\section*{Scaling of island growth before and after contact}

Model Pt islands on SiO$_2$, deposited from MeCpPtMe$_3$ and O$_2$, as hemispheres of equal radius. All $N$ nuclei per substrate area are present at cycle $n=0$. Every exposed metal surface advances along its normal by a length $g$ per cycle, and the oxide between the islands gains no metal. The precursor chemistry enters through $g$ alone. The mean thickness $h$ is the metal volume per substrate area, and $n$ is a dimensionless, continuous variable.

\subsection*{Dimensional analysis and the cubic law}

With negligible initial size, the island radius is $r=gn$. Separate islands contribute additively, so $h$ is proportional to $N$. Since $h$ and $r$ are lengths and $N$ is an inverse area, $h=CNr^3$ with a pure number $C$. The hemisphere volume $2\pi r^3/3$ fixes $C=2\pi/3$:
\begin{equation}
h=\frac{2\pi}{3}N g^3n^3,\qquad
\frac{dh}{dn}=2\pi N g^3n^2 .
\end{equation}
The gain in the single cycle from $n-1$ to $n$ is
\begin{equation}
h(n)-h(n-1)=2\pi N g^3n^2\left(1-\frac1n+\frac1{3n^2}\right),
\end{equation}
so the derivative describes it to leading order at large $n$.

These laws require that no islands touch. On a square lattice of nuclei the spacing is $N^{-1/2}$, and contact occurs at
\begin{equation}
n_c=\frac{1}{2\sqrt N\,g}.
\end{equation}
There $dh/dn=\pi g/2$, which already exceeds the value $g$ of a flat film.

\subsection*{Initial radius: small and large}

If the nuclei start with radius $r_0$, then $r=r_0+gn$, and before contact
\begin{equation}
h=\frac{2\pi}{3}N(r_0+gn)^3\simeq
\begin{cases}
\frac{2\pi}{3}N g^3n^3\left(1+\dfrac{3r_0}{gn}\right), & gn\gg r_0,\\
\frac{2\pi}{3}N r_0^3\left(1+\dfrac{3gn}{r_0}\right), & gn\ll r_0 .
\end{cases}
\end{equation}
The crossover is at $n=r_0/g$. The rest of the analysis sets $r_0=0$.

\subsection*{Random nuclei: one variable for $N$, $g$ and $n$}

Let the nuclei now have independent, uniformly distributed positions (a Poisson process). The metal is the union of all hemispheres. A point at height $z<r$ is empty if no nucleus lies within the lateral distance $\sqrt{r^2-z^2}$, which has probability $\exp[-\pi N(r^2-z^2)]$. Hence
\begin{equation}
h=\int_0^r\left[1-e^{-\pi N(r^2-z^2)}\right]dz .
\end{equation}
Define $x=\sqrt{\pi N}\,gn$ and $D(x)=e^{-x^2}\int_0^x e^{t^2}dt$. Then
\begin{equation}
\sqrt{\pi N}\,h=x-D(x),\qquad
G\equiv\frac1g\frac{dh}{dn}=2xD(x),
\end{equation}
where the second relation uses $D'=1-2xD$.

\textbf{Small $x$} (small $N$, $g$ or $n$, with the other two fixed). Expanding the exponential to second order and integrating gives
\begin{equation}
h\simeq\frac{2\pi}{3}N g^3n^3\left(1-\frac{2}{5}\pi N g^2n^2\right),\qquad
G\simeq 2x^2\left(1-\frac{2x^2}{3}\right).
\end{equation}
Overlap lowers the cubic law.

\textbf{Large $x$} (large $N$, $g$ or $n$, with the other two fixed). Put $t=x-u/(2x)$. The integrand becomes $e^{-u+u^2/(4x^2)}$, bounded by $e^{-u/2}$, so its expansion at fixed $u$ gives
\begin{equation}
D\simeq\frac1{2x}\int_0^\infty e^{-u}\left(1+\frac{u^2}{4x^2}\right)du
=\frac1{2x}+\frac1{4x^3}.
\end{equation}
Therefore
\begin{equation}
h\simeq gn-\frac{1}{2\pi N gn},\qquad
G\simeq1+\frac1{2x^2}.
\end{equation}
The thickness scales as $N^1g^3n^3$ at small $x$ and as $N^0g^1n^1$ at large $x$.

Since $G$ starts at zero and approaches 1 from above, it has a maximum. Its derivative is $G'=G/x+2x(1-G)$. Where $G'=0$, the second derivative is $G''=-2G/x^2<0$, so there is one maximum. It lies at $x=$ 1.50, where $G=$ 1.28.

\subsection*{Crossovers}

Equating the leading thickness laws, $2x^3/3=x$, gives $x^2=3/2$, or
\begin{equation}
n_\times=\frac1g\sqrt{\frac{3}{2\pi N}},\qquad
N_\times=\frac{3}{2\pi g^2n^2},\qquad
g_\times=\frac1n\sqrt{\frac{3}{2\pi N}} .
\end{equation}
Equating the leading growth rates, $2x^2=1$, gives the earlier cycle $n_G=n_\times/\sqrt3$.

\subsection*{Numbers for the model}

Take an assumed nucleus density $N=$ 10¹² cm$^{-2}$ and an assumed radial growth $g=$ 0.05 nm per cycle. Square-lattice contact comes at $n_c=$ 100. For random nuclei, $n_G=$ 79.8 and $n_\times=$ 138. At $n=$ 80, the other thickness crossovers are $N_\times=$ 2.98 × 10¹² cm$^{-2}$ and $g_\times=$ 0.0864 nm per cycle.

\begin{center}
\begin{tabular}{ccccc}
$n$ & $x$ & cubic $h$ (nm) & random $h$ (nm) & random $G$\\ \hline
20 & 0.177 & 0.0209 & 0.0207 & 0.0615\\
80 & 0.709 & 1.34 & 1.11 & 0.727\\
320 & 2.84 & 85.8 & 14.9 & 1.08
\end{tabular}
\end{center}

The last row lies beyond $n_\times$, so its cubic entry is an extrapolation past contact. The large-$x$ formula gives 15.0 nm there.

The mean thickness $h$ is plotted against the cycle number $n$ on logarithmic axes, with $N=$ 10¹² cm$^{-2}$, $g=$ 0.05 nm per cycle and $r_0=0$ held fixed. The curve for random nuclei follows the cubic law at small $n$ and approaches the linear law $h=gn$ at large $n$. It bends from one to the other around $n_\times$, where the two laws cross, and stays below both.

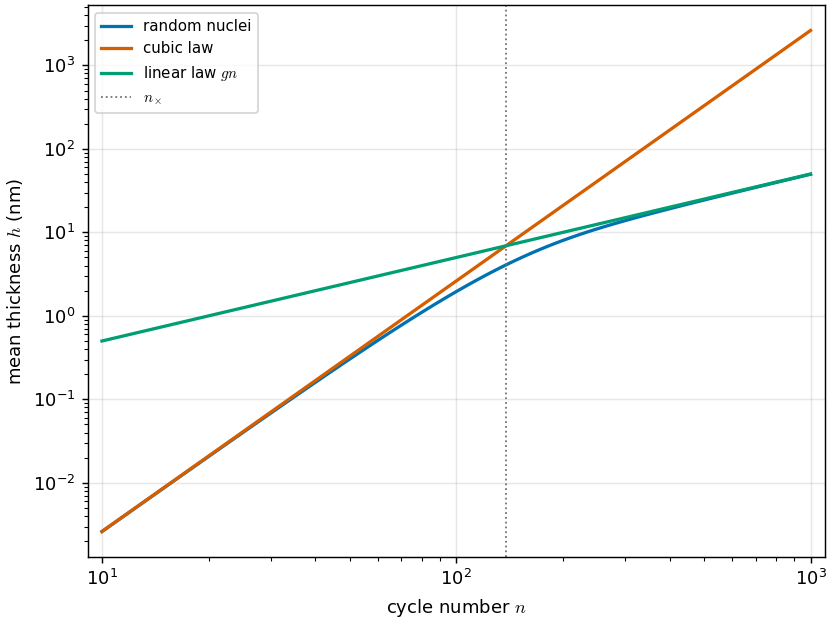

An assumed initial radius $r_0=$ 0.2 nm puts the initial-size crossover at $n=$ 4. For the square lattice at $n=$ 80, still before contact, it multiplies the cubic thickness by 1.16; the first-order correction gives 1.15.